# Free-air ball diameter from the melted tail length

**The statement.** A round wire of diameter $d$ melts over a length $L$ from its free end. The melt gathers into a sphere and solidifies. The diameter of the sphere is

$$D_0=\left(\tfrac{3}{2}\,d^2L\right)^{1/3}.$$

**Conventions.** $L$ is measured on the solid wire before melting, from the free end to the place where melting stops at the wire's edge. The ball is measured after solidification, at the temperature of the wire measurement. Wire and ball have the same density, no metal is lost, and gravity is left out. The wire radius is $r=d/2$. The symbol $D_0$ belongs to a complete sphere, and $D$ to a ball that still hangs on its wire.

**The example.** A copper wire has $d=$ 18 µm and a melted length $L=$ 54 µm.

## 1. At the factor 3/2: one volume, one unknown

The smallest model has two bodies, a cylinder before melting and a sphere after it. With equal density, conservation of mass becomes conservation of volume:

$$\frac{\pi d^2}{4}L=\frac{\pi D_0^3}{6}.$$

Multiplication by $6/\pi$ gives $D_0^3=\frac{6}{4}d^2L$, so the factor 3/2 is the ratio of the two shape factors, $\frac14$ for the cylinder and $\frac16$ for the sphere. The model has one equation for one unknown, and its positive root is the statement above.

For the example, the melted volume is 1.374 × 10⁴ µm³ and the sphere has $D_0=$ 29.72 µm.

The circular cross-section enters through its area alone. For a ribbon of cross-sectional area $A$, the same balance reads $AL=\pi D_0^3/6$, hence $D_0=(6AL/\pi)^{1/3}$. Setting $A=\pi d^2/4$ restores the wire formula.

## 2. At the word "sphere": why the rim does not spoil the shape

A detached drop at rest takes the shape of least area for its volume, if its surface tension $\gamma$ is uniform. By the isoperimetric theorem this shape is a sphere. A drop on a wire needs a separate argument, because its surface ends on a rim.

Take a drop that is symmetric about the wire axis. Let $x$ be the distance of a surface point from the axis, $s$ the arc length from the lowest point, and $\varphi$ the angle through which the tangent has turned since that point. Cut the drop by a horizontal plane at radius $x$. The part below the cut is pulled up by surface tension and pushed down by the excess pressure $\Delta p$ of the liquid:

$$2\pi x\,\gamma\sin\varphi=\pi x^2\,\Delta p .$$

With $R=2\gamma/\Delta p$ this says $\sin\varphi/x=1/R$. Laplace's law sets the sum of the two principal curvatures:

$$\frac{d\varphi}{ds}+\frac{\sin\varphi}{x}=\frac{\Delta p}{\gamma}=\frac{2}{R}.$$

Subtraction leaves $d\varphi/ds=1/R$. The profile has constant curvature and is an arc of a circle centred on the axis. The free surface is therefore part of a sphere, right up to the rim.

The tension $\gamma$ fixes the pressure, but the volume fixes the radius. This is why $\gamma$ is absent from the formula for $D_0$.

## 3. At "neglecting the overlap": the ball that keeps its wire

Let the liquid end at the edge of the solid wire, without creeping up its side. The rim is then a circle of radius $r$, and the ball is a sphere cut by the plane of this circle. A complete sphere would continue above the plane, into space that the solid wire already fills. This piece is the overlap.

Let $H$ be the height of the ball from its lowest point to the rim plane. At height $z$ above the lowest point, a sphere of diameter $D$ has a circular section of squared radius $z(D-z)$. At $z=H$ this must equal $r^2$, so

$$D=H+\frac{r^2}{H}.$$

The volume below the rim plane is

$$\int_0^H\pi z(D-z)\,dz=\pi\left(\frac{DH^2}{2}-\frac{H^3}{3}\right)=\frac{\pi H}{6}\left(H^2+3r^2\right).$$

The last step inserts the expression for $D$. Equating the volume to $\pi r^2L$ gives a cubic equation for the height:

$$H^3+3r^2H=6r^2L .$$

Its left side increases with $H$, so there is one positive root. Put $H=2r\sinh\theta$ and use $4\sinh^3\theta+3\sinh\theta=\sinh3\theta$. The equation becomes $\sinh3\theta=3L/r$, and therefore

$$H=2r\sinh\left[\tfrac13\,\operatorname{arsinh}\frac{3L}{r}\right].$$

This height, inserted in $D=H+r^2/H$, solves the attached ball in closed form.

**Does the melt front have to be flat?** It does not. Suppose that solid metal of volume $B$ bulges below the rim plane. Before melting, the wire below this plane has volume $\pi r^2L$, made up of the metal that will melt and the bulge. Afterwards the same two portions fill the ball below the plane. If melting instead reaches above the plane inside the wire, that pocket is full before and after. In both cases the volume below the plane stays $\pi r^2L$, provided that $L$ is measured at the wire's edge.

## 4. At the numbers: a ball made from a 3:4:5 triangle

The cubic has rational solutions if the height is chosen first. Take $H=3r$. Then

$$L=\frac{27r^3+9r^3}{6r^2}=6r=3d,\qquad D=3r+\frac r3=\frac{10}{3}r=\frac53d .$$

The sphere has radius $\frac53r$, and its centre lies $3r-\frac53r=\frac43r$ below the rim plane. The rim radius, this distance and the sphere radius are in the ratio 3:4:5.

The example wire has this proportion, $L=3d$. Its attached ball has these dimensions:

| Quantity | Value |
|---|---|
| Height $H$ | 27.00 µm |
| Diameter $D$, attached ball | 30.00 µm |
| Diameter $D_0$, complete sphere | 29.72 µm |
| Excess $D-D_0$ | 0.283 µm |
| Relative excess $D/D_0-1$ | 0.951 % |

The attached ball is wider because the metal missing from the overlap region has to be placed elsewhere on the sphere.

## 5. At the word "small": the error falls with the fourth power

Cube the relation $D=H+r^2/H$:

$$D^3=H^3+3r^2H+\frac{3r^4}{H}+\frac{r^6}{H^3}.$$

The first two terms are the left side of the cubic equation, and $6r^2L=\frac32d^2L=D_0^3$. Hence

$$D^3=D_0^3+\frac{3r^4}{H}+\frac{r^6}{H^3}.$$

This is the comparison between the two models. Both added terms are positive, so the complete-sphere formula gives too small a diameter for every attached ball.

For $L\gg d$ the height approaches $D_0$, and the first added term dominates the second. Expansion of the cube root gives

$$\frac{D}{D_0}-1\simeq\frac{r^4}{D_0^4}=\frac1{16}\left(\frac d{D_0}\right)^4 .$$

The power has a geometric origin. The overlap has a base area proportional to $r^2$ and a height proportional to $r^2/D_0$. Its volume scales as $r^4/D_0$, and division by the ball volume supplies three more powers of $D_0$.

Integer values of $H/r$ give a table without any root finding:

| $H/r$ | $L/d$ | $D/d$ | $D/D_0-1$ in % | Leading term in % |
|---|---|---|---|---|
| 2 | 7/6 | 5/4 | 3.73 | 2.96 |
| 3 | 3 | 5/3 | 0.951 | 0.841 |
| 4 | 19/3 | 17/8 | 0.335 | 0.311 |
| 5 | 35/3 | 13/5 | 0.145 | 0.138 |

In each row the leading term lies below the full excess.

## 6. At very short tails: when a ball is not yet a ball

The formula for $D_0$ accepts any positive $L$, but the attached shape is wider than the wire only if its centre lies below the rim plane. This requires $H>r$. At the limit $H=r$ the melt is a hemisphere, and the cubic gives

$$L=\frac{r^3+3r^3}{6r^2}=\frac{2r}{3}=\frac d3 .$$

There $D=d$, whereas the complete-sphere formula gives $D_0=d/2^{1/3}$, a sphere narrower than the wire that carries it.

For $L<d/3$ the melt is a cap flatter than a hemisphere. The quantity $D=H+r^2/H$ is then twice the radius of curvature and exceeds $d$, while the widest part of the melt is the rim itself. A measured width can be identified with $D$ if $L\ge d/3$.

How do the two diameters part as the melted length shrinks? For a wire of fixed diameter $d=$ 18 µm, the plot shows $D$ and $D_0$ close together at long melted lengths and clearly separate at short ones. The curve of $D$ touches the wire diameter at its minimum, $L=d/3$, and rises again to the left, where $D$ is only twice the radius of curvature, while $D_0$ keeps falling.

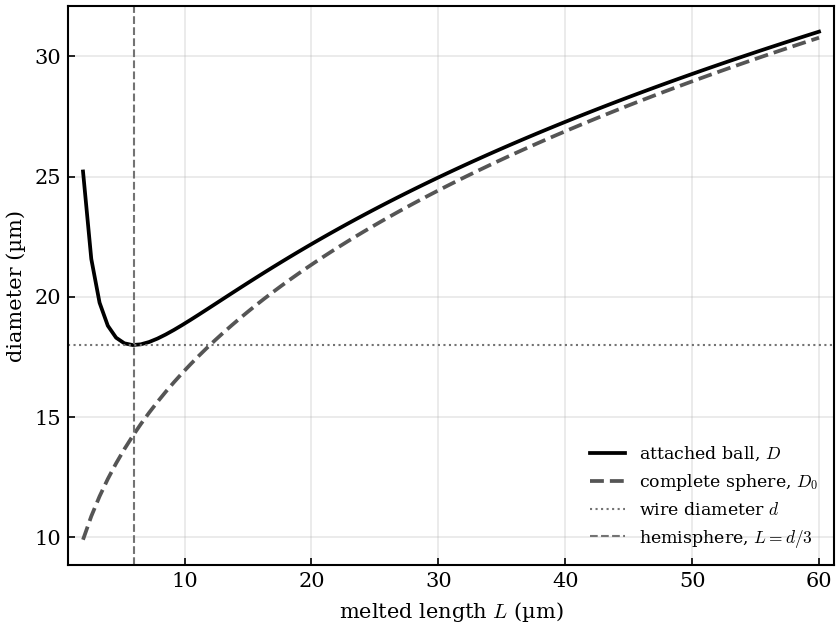

The same condition selects the root when $D$ is prescribed. The relation $H^2-DH+r^2=0$ has two solutions, and the ball belongs to the larger one:

$$H=\frac{D+\sqrt{D^2-d^2}}{2}.$$

## 7. At the inverse problem: which tail gives a required ball?

Solving the complete-sphere formula for the length gives

$$L_0=\frac{2D^3}{3d^2}.$$

For a required diameter of 30.00 µm this is 55.56 µm. The attached model needs 54 µm. The difference, 1.56 µm, is the overlap volume divided by the cross-section of the wire. It is the length of wire whose metal would fill the overlap.

The attached model needs no cubic for this task. First find $H$ from the square-root formula in comment 6, then use

$$L=\frac{H(H^2+3r^2)}{6r^2}.$$

## 8. At "tail length": three lengths that are not the same

The exposed tail is the wire that protrudes before melting. The melted length $L$ is the part of it below the final rim. The retreat is the distance by which the lowest point moves up during ball formation.

If the solid part stays in place, the lowest point starts a distance $L$ below the rim plane and ends a distance $H$ below it. The retreat is therefore

$$L-H=\frac{H(H^2-3r^2)}{6r^2}.$$

For the example it is 27.00 µm, half of the melted length. Inserting the retreat in place of $L$ would give a complete sphere of 23.6 µm instead of 29.7 µm, too small by the factor $2^{-1/3}$.

The retreat changes sign at $H=\sqrt3\,r$, where $L=H$. For a shorter melted length the lowest point moves down, away from the wire, although the tail has melted. The reason is that a rounded end encloses less volume than a cylinder of the same height and radius as long as $H<\sqrt3\,r$.

## 9. At "neglecting evaporation": a loss that can hide the neck

Let a fraction $f$ of the melted mass be lost, and let the wire and the ball have mean densities $\rho_w$ and $\rho_b$. For a complete sphere, the mass balance becomes

$$D^3=\frac32\,d^2L\,(1-f)\,\frac{\rho_w}{\rho_b}.$$

Loss reduces the diameter. Closed pores reduce $\rho_b$ and increase it. The original statement is the case $f=0$, $\rho_w=\rho_b$.

The neck also increases the diameter, so loss and neck can cancel. With equal densities, an attached ball has the diameter $D_0$ if the lost volume equals the overlap volume of a sphere of diameter $D_0$. The overlap has height $g=\frac12\left(D_0-\sqrt{D_0^2-d^2}\right)$ and volume $\pi g^2(3D_0-2g)/6$. Division by $\pi D_0^3/6$ gives the loss that produces cancellation:

$$f=\frac{g^2(3D_0-2g)}{D_0^3}.$$

For the example $f=$ 2.92 %. Agreement between a measured diameter and $D_0$ therefore does not prove that no metal was lost.

## 10. At tolerances: how the tail length passes into the diameter

For the complete sphere, the logarithm of the formula gives

$$\frac{\delta D_0}{D_0}=\frac23\frac{\delta d}{d}+\frac13\frac{\delta L}{L}$$

for small changes. A relative change in wire diameter has twice the effect of an equal relative change in melted length.

For the attached ball, differentiate $D$ and $L$ with respect to $H$ at fixed $r$ and divide:

$$\frac{dD}{dL}=\frac{2r^2(H^2-r^2)}{H^2(H^2+r^2)}.$$

At $H=3r$ the slope is 8/45, or 0.178. The complete sphere has the slope $D_0/(3L)=$ 0.183. With an assumed increase of the melted length by 3 µm, the closed form gives an increase in $D$ of 0.524 µm, and the slope of the attached ball predicts 0.533 µm.

The weight of the wire diameter follows without another derivative. If $d$ and $L$ are both multiplied by one factor, $D$ is multiplied by it too. The two logarithmic weights must therefore add to 1. For the attached example they are 0.32 for $L$ and 0.68 for $d$, in place of 1/3 and 2/3.

## 11. At "the same temperature": what a warm reading changes

If wire and ball are both measured at another common temperature, isotropic expansion multiplies $d$, $L$ and $D$ by one factor, and every relation above survives. A mixed reading does not have this protection.

Let the wire be measured at 293 K and the ball 20 K above that. The compiled linear expansion of copper is 16.5 ppm/K at 293 K (Kaye and Laby Online). With this coefficient held constant over the interval, the warm ball reads larger by $\alpha\,\Delta T\,D_0=$ 9.8 nm. The neck contributes 283 nm. In this example the neck is the larger of the two corrections.